Dear colleague,

In a deuterium carrier, a methyl radical that takes its hydrogen from the hydride ends as CH$_4$, and one that attacks the carrier ends as CH$_3$D. The six problems below turn these two products into a ratio of rate constants. The last one treats methyl from trimethylantimony with stibine.

\section*{Mechanism and conventions}

Let EH$_n$ be the hydride. The mechanism is
\begin{equation}
\mathrm{CH_3+EH}_n\;\stackrel{k_E}{\longrightarrow}\;\mathrm{CH_4+EH}_{n-1},
\label{eq:hyd}
\end{equation}
\begin{equation}
\mathrm{CH_3+D_2}\;\stackrel{k_D}{\longrightarrow}\;\mathrm{CH_3D+D},
\label{eq:deu}
\end{equation}
\begin{equation}
\mathrm{D+EH}_n\;\stackrel{k_X}{\longrightarrow}\;\mathrm{HD+EH}_{n-1}.
\label{eq:dat}
\end{equation}
I use the following premises, and I say so where a problem relaxes one of them.

\begin{itemize}
\item Free methyl is removed by (\ref{eq:hyd}) and (\ref{eq:deu}) alone, and atomic D by (\ref{eq:dat}) alone.
\item The hydride is lost through (\ref{eq:hyd}) and (\ref{eq:dat}) alone. The fragments EH$_{n-1}$, and the HD once formed, react no further.
\item The feed contains D$_2$ but no HD, CH$_4$ or CH$_3$D.
\item We follow a uniform parcel of ideal gas at constant temperature and volume.
\end{itemize}

Square brackets denote concentrations. Each rate constant belongs to a whole molecule: $k_E$ counts all $n$ hydrogen atoms of EH$_n$, and $k_D$ counts both atoms of D$_2$. I write $Y_H$, $Y_D$ and $Y_{HD}$ for the concentrations of CH$_4$, CH$_3$D and HD formed up to the moment of sampling, and
\begin{equation}
R=\frac{Y_H}{Y_D},\qquad q=\frac{k_E}{k_D}.
\end{equation}

\section*{Problem 1: the fate of one methyl radical}

A methyl radical appears at time zero in a gas whose hydride and deuterium concentrations are constant. With what probability does it become CH$_4$, and with what probability CH$_3$D?

\textbf{Solution.} The two channels have the first-order rates
\begin{equation}
a=k_E[\mathrm{EH}_n],\qquad b=k_D[\mathrm{D_2}].
\end{equation}
The probability $S(t)$ that the radical is still free obeys $dS/dt=-(a+b)S$ with $S(0)=1$, so $S=e^{-(a+b)t}$. The radical becomes CH$_4$ between $t$ and $t+dt$ with probability $aS\,dt$. Summed over all times, this gives
\begin{equation}
P_H=\int_0^\infty a\,e^{-(a+b)t}\,dt=\frac{a}{a+b},\qquad
P_D=\frac{b}{a+b}.
\label{eq:prob}
\end{equation}
The two probabilities add up to one, as they must with two channels. Their ratio is $a/b$. The mean lifetime $1/(a+b)$ has dropped out of it.

\section*{Problem 2: yields of a whole run}

In a real run the alkyl releases methyl at a rate that changes with time. Show that the ratio of the two methanes does not depend on this release as long as the hydride and D$_2$ concentrations keep their initial values. Express the ratio through the feed composition.

\textbf{Solution.} Let $C(t)$ be the concentration of free methyl, whatever its course. The yields up to time $t$ are
\begin{equation}
Y_H=a\int_0^t C(t')\,dt',\qquad Y_D=b\int_0^t C(t')\,dt'.
\end{equation}
Both contain the same integral, so for any $t$ at which methane has formed
\begin{equation}
R=\frac{a}{b}=\frac{k_E[\mathrm{EH}_n]}{k_D[\mathrm{D_2}]}\equiv r .
\label{eq:main}
\end{equation}
No stationary methyl concentration was needed, and the decomposition rate of the alkyl does not appear.

In an ideal gas each concentration is a mole fraction times the total concentration. With feed mole fractions $x_E$ and $x_D$ the total concentration cancels:
\begin{equation}
r=q\,\frac{x_E}{x_D}.
\label{eq:feed}
\end{equation}
At one temperature, $R$ plotted against $x_E/x_D$ is a straight line through the origin with slope $q$. If $k_E$ and $k_D$ do not depend on pressure, $R$ does not depend on it either.

\section*{Problem 3: what the D atom does}

Each CH$_3$D leaves a D atom behind. (a) Relate the HD yield and the loss of hydride to the methane yields. (b) Relax the first premise: let a fraction $\varphi$ of the D atoms from (\ref{eq:deu}) combine with methyl to give more CH$_3$D, while the rest follow (\ref{eq:dat}). How does $R$ change, and how can you see it in the products?

\textbf{Solution.} (a) Reaction (\ref{eq:deu}) makes one D atom per CH$_3$D, and (\ref{eq:dat}) turns one D atom into one HD. When the gas is sampled after all D atoms have reacted,
\begin{equation}
Y_{HD}=Y_D .
\label{eq:hd}
\end{equation}
The hydride loses one molecule per CH$_4$ and one per HD. Its total loss is therefore
\begin{equation}
Y_H+Y_{HD}=Y_H+Y_D .
\label{eq:loss}
\end{equation}
Each methyl radical costs one hydride molecule on either path: directly on the first, through the D atom on the second.

(b) Keep the hydride and D$_2$ concentrations constant and let $B=b\int C\,dt$ be the number of events (\ref{eq:deu}) per volume. Then $Y_H=(a/b)B$. The CH$_3$D yield is $B$ from the deuterium molecules plus $\varphi B$ from the atoms, and the HD yield is $(1-\varphi)B$. Hence
\begin{equation}
R=\frac{r}{1+\varphi},\qquad
\eta\equiv\frac{Y_{HD}}{Y_D}=\frac{1-\varphi}{1+\varphi}.
\end{equation}
The second relation gives $1+\varphi=2/(1+\eta)$, and with it
\begin{equation}
r=\frac{2R}{1+\eta}.
\label{eq:eta}
\end{equation}
For $\varphi=0$ we have $\eta=1$ and recover $r=R$. For $\varphi=1$ there is no HD, and $R$ is half of $r$. The HD signal thus tests the premise about the D atoms.

\section*{Problem 4: finite conversion}

The hydride is now consumed noticeably, while D$_2$ is in such excess that its concentration may be held constant. D atoms are captured promptly: take the limit of large $k_X$, in which no D atoms accumulate. Find $R$ as a function of the consumed fraction of hydride, and its leading correction at low conversion.

\textbf{Solution.} Let $E_0$ be the initial hydride concentration, let $r$ be formed with $E_0$, and define
\begin{equation}
\xi=\frac{Y_H+Y_D}{E_0}.
\end{equation}
With prompt capture, (\ref{eq:loss}) holds throughout the run, so $[\mathrm{EH}_n]=E_0(1-\xi)$ and $\xi$ is the consumed fraction. At a stage where this fraction is $y$, the ratio of the two rates is $a/b=r(1-y)$. By (\ref{eq:prob}) the share of new methane that is CH$_3$D is $1/[1+r(1-y)]$. Adding the shares from $0$ to $\xi$ gives
\begin{equation}
\frac{Y_D}{E_0}=\int_0^\xi\frac{dy}{1+r(1-y)}
=-\frac1r\,\ln\!\left(1-\frac{r\xi}{1+r}\right).
\label{eq:yd}
\end{equation}
Since $Y_H=\xi E_0-Y_D$, the ratio of yields is
\begin{equation}
R=\frac{\xi E_0}{Y_D}-1=(1+r)\,\frac{u}{-\ln(1-u)}-1,\qquad u=\frac{r\xi}{1+r}.
\label{eq:full}
\end{equation}
For small $u$ we have $-\ln(1-u)=u+u^2/2+u^3/3+\dots$, and division gives
\begin{equation}
\frac{u}{-\ln(1-u)}=1-\frac u2-\frac{u^2}{12}-\dots
\end{equation}
Inserted into (\ref{eq:full}), this yields
\begin{equation}
R=r\left(1-\frac{\xi}{2}\right)-\frac{r^2\xi^2}{12(1+r)}-\dots
\label{eq:low}
\end{equation}
As $\xi\to0$ the ratio tends to $r$, which is the low-conversion law (\ref{eq:main}). The factor $1-\xi/2$ says that, to first order, the methyl radicals meet the average of the initial and final hydride concentrations.

The scaled ratio $R/r$ is plotted against the consumed fraction $\xi$, from the full result (\ref{eq:full}) at fixed $r=1$, 3 and 9 and from the first-order factor $1-\xi/2$. At low conversion the curves run together. Further on, the full result drops below the straight line, and the gap is wider for larger $r$.

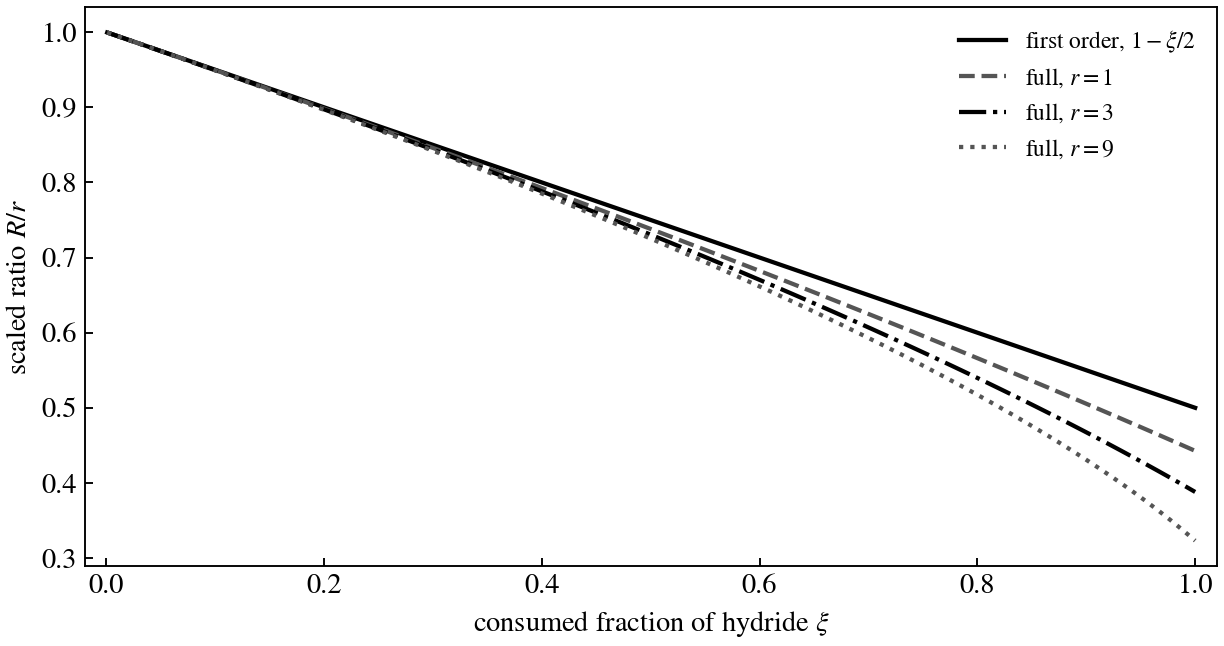

For your data the inverse problem matters: $\xi$ and $Y_D/E_0$ are read, and $r$ is wanted. At fixed $\xi$ the integrand in (\ref{eq:yd}) falls as $r$ grows, for every $y<1$. The integral falls with it, so no more than one value of $r$ fits a given pair of readings.

\section*{Problem 5: methane that never was free methyl}

Suppose that the alkyl, of concentration $[A]$, also reacts directly with the hydride and gives CH$_4$ without a free radical. Homolysis with rate constant $k_1$ releases $g$ free methyls per event. The direct reaction has the rate $k_c[A][\mathrm{EH}_n]$ and gives one CH$_4$ and inert fragments. Work at low conversion of hydride and D$_2$, and sample after all free methyls have reacted. Which experiment exposes the direct route?

\textbf{Solution.} Let $J=\int[A]\,dt$ over the run. Homolysis releases $gk_1J$ free methyls per volume, and these divide according to (\ref{eq:prob}). The direct route adds $k_c[\mathrm{EH}_n]J$ to CH$_4$:
\begin{equation}
Y_D=\frac{gk_1J}{1+r},\qquad
Y_H=\frac{r\,gk_1J}{1+r}+k_c[\mathrm{EH}_n]J .
\end{equation}
The factor $J$ cancels in the ratio:
\begin{equation}
R=r+\frac{k_c[\mathrm{EH}_n]}{gk_1}\,(1+r).
\label{eq:direct}
\end{equation}

First vary the hydride at constant $[\mathrm{D_2}]$. With $e=[\mathrm{EH}_n]/[\mathrm{D_2}]$ and $\beta=k_c[\mathrm{D_2}]/(gk_1)$, equation (\ref{eq:direct}) becomes
\begin{equation}
\frac{R}{e}=q+\beta\,(1+qe).
\end{equation}
As $e\to0$ this tends to the constant $q+\beta$. A line through the origin at small hydride content therefore does not prove the radical path, for the direct route gives such a line too, with a false slope.

Now vary the total pressure $P$ at fixed temperature and feed composition, with rate constants that do not depend on pressure. Then $r$ stays the same, while $[\mathrm{EH}_n]$ is proportional to $P$. Equation (\ref{eq:direct}) takes the form $R(P)=r+\sigma P$ with constant $\sigma$. Let $w=\sigma P/R(P)$ be the part of the ratio that stems from the direct route. Doubling the pressure gives
\begin{equation}
\frac{R(2P)}{R(P)}=\frac{r+2\sigma P}{r+\sigma P}=1+w .
\label{eq:double}
\end{equation}
A pair of runs at $P$ and $2P$ thus reads off $w$ directly. Under the radical mechanism alone, $w=0$.

\section*{Problem 6: trimethylantimony and stibine in deuterium}

Trimethylantimony serves as the methyl source and stibine, SbH$_3$, as the hydride, so $n=3$. Three model runs at 700 K have a trimethylantimony mole fraction of 0.0002 in the feed, and D$_2$ makes up the balance after stibine. The yields in the table are made-up readings, each divided by the initial stibine concentration. The HD reading equals the CH$_3$D reading in every run.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Run 1 & Run 2 & Run 3\\
\hline
Total pressure (Torr) & 50 & 100 & 50\\
Stibine mole fraction $x_E$ & 0.004 & 0.004 & 0.008\\
$Y_H/E_0$ & 0.0480 & 0.0610 & 0.0390\\
$Y_D/E_0$ & 0.0250 & 0.0320 & 0.0100\\
\hline
\end{tabular}
\end{center}

Find $q=k_E/k_D$ from each run. Are the runs consistent with the radical mechanism if we ask for agreement of $q$ within a relative tolerance of 0.01? Which feed would give equal amounts of CH$_4$ and CH$_3$D at low conversion?

\textbf{Solution.} Start with the balances. The HD and CH$_3$D readings agree, so $\eta=1$ and (\ref{eq:eta}) calls for no correction. The methane found corresponds to the fraction $\xi x_E/(3x_A)$ of all methyl groups fed, where $x_A$ is the mole fraction of trimethylantimony. This fraction is 0.49, 0.62 and 0.65 in the three runs. All three values lie below one, so the source can supply the methane.

Each CH$_3$D costs one D$_2$ molecule. The largest fractional loss of D$_2$ occurs in run 2 and amounts to 0.0129 \%. The constant D$_2$ concentration of Problem 4 is thus a fair premise here.

Next, the sum of the two yields gives $\xi$, and the numerical solution of (\ref{eq:yd}) gives $r$. Equation (\ref{eq:feed}) then gives $q=r\,x_D/x_E$:

\begin{center}
\begin{tabular}{lccc}
\hline
 & Run 1 & Run 2 & Run 3\\
\hline
Consumed fraction $\xi$ & 0.0730 & 0.0930 & 0.0490\\
Measured ratio $R$ & 1.92 & 1.91 & 3.90\\
Corrected ratio $r$ & 1.99 & 2.00 & 4.00\\
$q=k_E/k_D$ & 496 & 498 & 496\\
\hline
\end{tabular}
\end{center}

Had we put $r=R$ in run 1, we would have found $q=$ 478, which is 3.7 \% too low. The first-order correction $r\approx R/(1-\xi/2)$ from (\ref{eq:low}) gives $r=$ 1.993 for this run, against 1.993 from the full equation.

The three values of $q$ agree within the chosen tolerance. Runs 1 and 2 have the same composition and differ by a factor of two in pressure, which is the comparison of (\ref{eq:double}). Run 3 doubles the stibine fraction at the lower pressure. The model readings therefore pass both tests and are consistent with methyl that is free before it takes its hydrogen.

The constant $k_E$ refers to three hydrogen atoms and $k_D$ to two deuterium atoms. Per atom the ratio from run 1 is
\begin{equation}
\frac{k_E/3}{k_D/2}=\frac{2q}{3},
\end{equation}
that is, 331. It compares hydrogen in stibine with deuterium in D$_2$, so it contains the difference in isotope as well as the difference in bond.

For equal yields at low conversion we need $r=1$, hence $x_D=q\,x_E$. With $x_D=1-x_A-x_E$ this gives
\begin{equation}
x_E=\frac{1-x_A}{1+q}.
\end{equation}
The value of $q$ from run 1 leads to a stibine mole fraction of 0.00201. Below it CH$_3$D prevails, and above it CH$_4$. For this system the law reads
\begin{equation}
\frac{[\mathrm{CH_4}]}{[\mathrm{CH_3D}]}=\frac{k_E[\mathrm{SbH_3}]}{k_D[\mathrm{D_2}]}
\qquad(\xi\to0),
\end{equation}
and at finite conversion (\ref{eq:yd}) takes its place.